# Heat flow through hydrogen behind a wafer: how DSMC errors respond

## Setting and question

A heated wafer faces a cooler pedestal across a gap filled with hydrogen. Direct simulation Monte Carlo (DSMC) computes the heat conduction through the gas.

**Model gas.** Hard spheres without internal energy, with mass $m$ = 2.016 amu and an assumed diameter $d$ = 0.27 nm. All results below are those of this model.

**Base case**

- pressure $p$ = 2000 Pa, gas temperature $T$ = 400 K
- heat flux $q$ = 5000 W/m², imposed from wafer to pedestal
- bulk slab of thickness $h$ = 0.2 mm, outside the wall layers, with a linear temperature profile
- cell width along the wafer normal $\Delta x$ = 2500 nm
- time step $\Delta t$ = 1 ns

**Question.** The first Chapman–Enskog approximation $\kappa_0$ is taken as the exact conductivity of the model gas. The simulated conductivity is written $\kappa=\kappa_0(1+E)$, so the simulated temperature drop across the slab is $qh/\kappa$. How do $E$ and the error of the drop respond when each of these is changed, with everything else held?

1. $\Delta x$ is doubled.
2. The cell widths parallel to the wafer are doubled.
3. $\Delta t$ is doubled.
4. $p$ is halved.
5. $p$ is halved and $\Delta x$ is doubled.
6. $T$ is raised to 600 K at fixed pressure.
7. $T$ is raised to 600 K at fixed density.
8. The quantity read is the viscosity $\mu$, from a shear flow parallel to the wafer, instead of $\kappa$.

## The result to reason from

**Conventions.** $n=p/(k_BT)$, $\lambda=1/(\sqrt2\,\pi d^2 n)$, $c_0=\sqrt{2k_BT/m}$. The reference coefficients are the first Chapman–Enskog approximations, taken as exact for the model gas:

$$\kappa_0=\frac{75k_B}{64d^2}\sqrt{\frac{k_BT}{\pi m}},\qquad \mu_0=\frac{5}{16d^2}\sqrt{\frac{mk_BT}{\pi}} .$$

**Premises.** Gradients are small. Each cell holds many particles. Partners are drawn from the whole cell with probability proportional to their relative speed $g$, and scatter isotropically. The collision stage advances the collision equation by $\Delta t$. Terms up to second order in $\Delta x/\lambda$ and $c_0\Delta t/\lambda$ are kept.

### Cell part

Let $x$ run along the wafer normal and $G=dT/dx$.

*Kinetic flux.* Write the distribution as a local Maxwellian with the linear temperature profile plus a deviation that repeats from cell to cell. Streaming shifts the repeating part and keeps its cell mean. Partners come from the whole cell, so the cell-averaged linear collision term acts on that same mean. The cell-averaged kinetic flux is therefore independent of $\Delta x$.

*Collisional flux.* Partners at $x_1$ and $x_2$ exchange energy at a distance. With centre-of-mass velocity $\mathbf V$ and relative velocity $\mathbf g$, the kinetic energies obey $\varepsilon_1-\varepsilon_2=m\mathbf V\cdot\mathbf g$. Isotropic scattering gives particle 1 the mean energy $-(\varepsilon_1-\varepsilon_2)/2$. The temperature gradient weights the pairs by

$$1+\frac{G}{k_BT^2}\,(x_1\varepsilon_1+x_2\varepsilon_2)+\text{terms in position alone}.$$

The part of this weight that survives averaging is $G(x_1-x_2)(\varepsilon_1-\varepsilon_2)/(2k_BT^2)$. With $\Gamma$ collisions per volume and time,

$$q_c=-\frac{\Gamma G}{4k_BT^2}\,\langle(\varepsilon_1-\varepsilon_2)^2\rangle\,\langle(x_1-x_2)^2\rangle .$$

The averages are

- $\langle(x_1-x_2)^2\rangle=\Delta x^2/6$, for two independent uniform positions;
- $\langle(\varepsilon_1-\varepsilon_2)^2\rangle=4(k_BT)^2$, over colliding pairs;
- $\Gamma=\tfrac12n^2\pi d^2\langle g\rangle$ with $\langle g\rangle=4\sqrt{k_BT/(\pi m)}$, over all pairs.

Hence $\kappa_c=\Gamma k_B\Delta x^2/6$. The same steps with transverse momentum in place of energy give $\mu_c=\Gamma m\Delta x^2/9$. Dividing by $\kappa_0$ and $\mu_0$:

$$\frac{\kappa_c}{\kappa_0}=\frac{32}{225\pi}\frac{\Delta x^2}{\lambda^2},\qquad \frac{\mu_c}{\mu_0}=\frac{16}{45\pi}\frac{\Delta x^2}{\lambda^2}.$$

### Time-step part

In the first approximation the heat flux relaxes at the single rate $\nu=5pk_B/(2m\kappa_0)$. Streaming adds $-S\Delta t$ to it in each step, with $S=\tfrac52(pk_B/m)G$. The collision stage then multiplies it by $e^{-\nu\Delta t}$. In the steady cycle the flux after collisions is $-S\Delta t/(e^{\nu\Delta t}-1)$, and its mean during streaming is

$$\bar q=-S\Delta t\left[\frac{1}{e^{\nu\Delta t}-1}+\frac12\right]=-\frac S\nu\left[1+\frac{(\nu\Delta t)^2}{12}+\dots\right].$$

For shear stress the rate is $p/\mu_0$. Inserting the two rates gives the relative additions

$$\kappa:\ \frac{64}{675\pi}\frac{(c_0\Delta t)^2}{\lambda^2},\qquad \mu:\ \frac{32}{150\pi}\frac{(c_0\Delta t)^2}{\lambda^2}.$$

### Sum

The collisional flux is itself of second order, so the effect of the time step on it is of higher order. The two parts add:

$$E=E_x+E_t=\frac{32}{225\pi}\frac{\Delta x^2}{\lambda^2}+\frac{64}{675\pi}\frac{(c_0\Delta t)^2}{\lambda^2}.$$

Both terms are positive. The simulated gas conducts too well, and at imposed flux its temperature drop is too small.

## Prediction by reasoning

**1. Wider cells along the normal.** Partners sit farther apart along the gradient, and each collision carries energy farther. $E_x$ grows fourfold and $E_t$ stays. $E$ rises by a factor below 4.

**2. Wider cells parallel to the wafer.** Partners are farther apart sideways. The temperature does not vary in that direction, and sideways transfer carries no energy along $x$. $E$ does not change.

**3. Longer time step.** The flux grows for longer between collision stages. $E_t$ grows fourfold and $E_x$ stays. In the base case $E_x>E_t$, so this raises $E$ less than change 1 does.

**4. Lower pressure.** $\lambda$ doubles, while $c_0$ and $\kappa_0$ stay. Cell and step both shrink relative to the free path and the free time. $E$ falls to one quarter.

**5. Lower pressure and wider cells.** $\Delta x/\lambda$ is restored, so $E_x$ stays. $c_0\Delta t/\lambda$ is halved, so $E_t$ falls to one quarter. $E$ falls, by less than in change 4.

**6. Hotter gas at fixed pressure.** The gas thins and $\lambda\propto T$. Then $E_x\propto T^{-2}$. The molecules are faster, $c_0^2\propto T$, which takes back part of the gain: $E_t\propto T^{-1}$. $E$ falls. Separately, $\kappa_0\propto\sqrt T$ lowers the true drop.

**7. Hotter gas at fixed density.** $\lambda$ stays, and so does $E_x$. Faster molecules cross more of a free path per step, so $E_t\propto T$. $E$ rises: the sign is opposite to that of change 6.

**8. Viscosity instead of conductivity.** The cell part is larger by $\tfrac{16}{45}\big/\tfrac{32}{225}=\tfrac52$. The step part is larger by $\tfrac{32}{150}\big/\tfrac{64}{675}=\tfrac94$. The total error is larger by a factor between $\tfrac94$ and $\tfrac52$.

## Calculation

**Base case**

- $\lambda$ = 8530 nm, $c_0$ = 1820 m/s
- $\Delta x/\lambda$ = 0.293, $c_0\Delta t/\lambda$ = 0.213
- $\kappa_0$ = 0.161 W/(m K)
- reference drop $\Delta T_0=qh/\kappa_0$ = 6.22 K
- $E_x$ = 0.389 %, $E_t$ = 0.137 %, $E$ = 0.526 %

The error of the drop is

$$\delta=\frac{qh}{\kappa_0(1+E)}-\frac{qh}{\kappa_0}=-\Delta T_0\,\frac{E}{1+E},$$

which gives −0.0326 K.

**Changes.** The last column uses $\Delta T_0$ at the temperature of the row.

| Change | Error of the coefficient (%) | Ratio to base | $\delta$ (K) |
|---|---|---|---|
| base | 0.526 | 1 | −0.0326 |
| 1. $\Delta x$ doubled | 1.69 | 3.22 | −0.104 |
| 2. parallel widths doubled | 0.526 | 1 | −0.0326 |
| 3. $\Delta t$ doubled | 0.937 | 1.78 | −0.0577 |
| 4. $p$ halved | 0.132 | 0.250 | −0.00817 |
| 5. $p$ halved, $\Delta x$ doubled | 0.424 | 0.805 | −0.0262 |
| 6. hotter, fixed $p$ | 0.264 | 0.502 | −0.0134 |
| 7. hotter, fixed $n$ | 0.595 | 1.13 | −0.0300 |
| 8. viscosity read | 1.28 | 2.43 | – |

**Reading changes 6 and 7.** In both, the reference drop falls from 6.22 K to 5.08 K. This is the response of the model gas, through $\kappa_0$. The numerical response is the change in $E$. At fixed pressure $E_x$ is multiplied by 0.444 and $E_t$ by 0.667. At fixed density $E_x$ is multiplied by 1 and $E_t$ by 1.50.

**Limit of cell refinement.** With $\Delta x\to0$ at fixed $\Delta t$, $E$ falls to $E_t$ = 0.137 %, and the drop stays wrong by −0.00851 K. A shorter step reduces $E_t$ in proportion to $\Delta t^2$.

Each curve of $E$ against $\Delta x$ starts from a value above zero, the $E_t$ that cell refinement leaves behind. The gas is held at 400 K, with $p$ = 2000 Pa and $\Delta t$ = 1 ns except where one of them is doubled or halved as labelled. Doubling the step lifts the base curve by the same amount at every cell width, whereas halving the pressure lowers it to one quarter throughout.

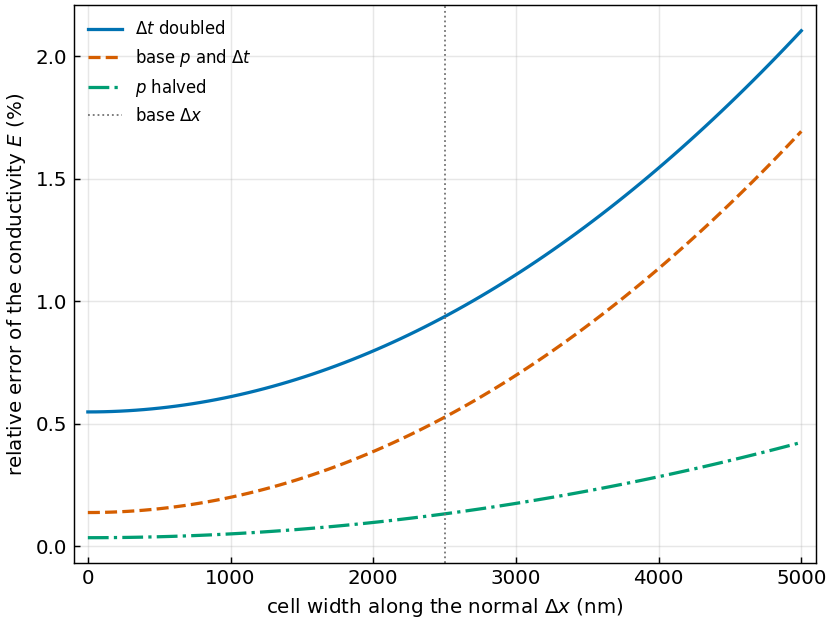

## Answer

For conductivity, doubling $\Delta x$ raises the error most, followed by doubling $\Delta t$ and then by heating at fixed density. Widening the cells parallel to the wafer leaves it unchanged. Halving the pressure, with or without doubled $\Delta x$, and heating at fixed pressure lower it. In every case $E>0$, so the simulated drop across the slab is too small.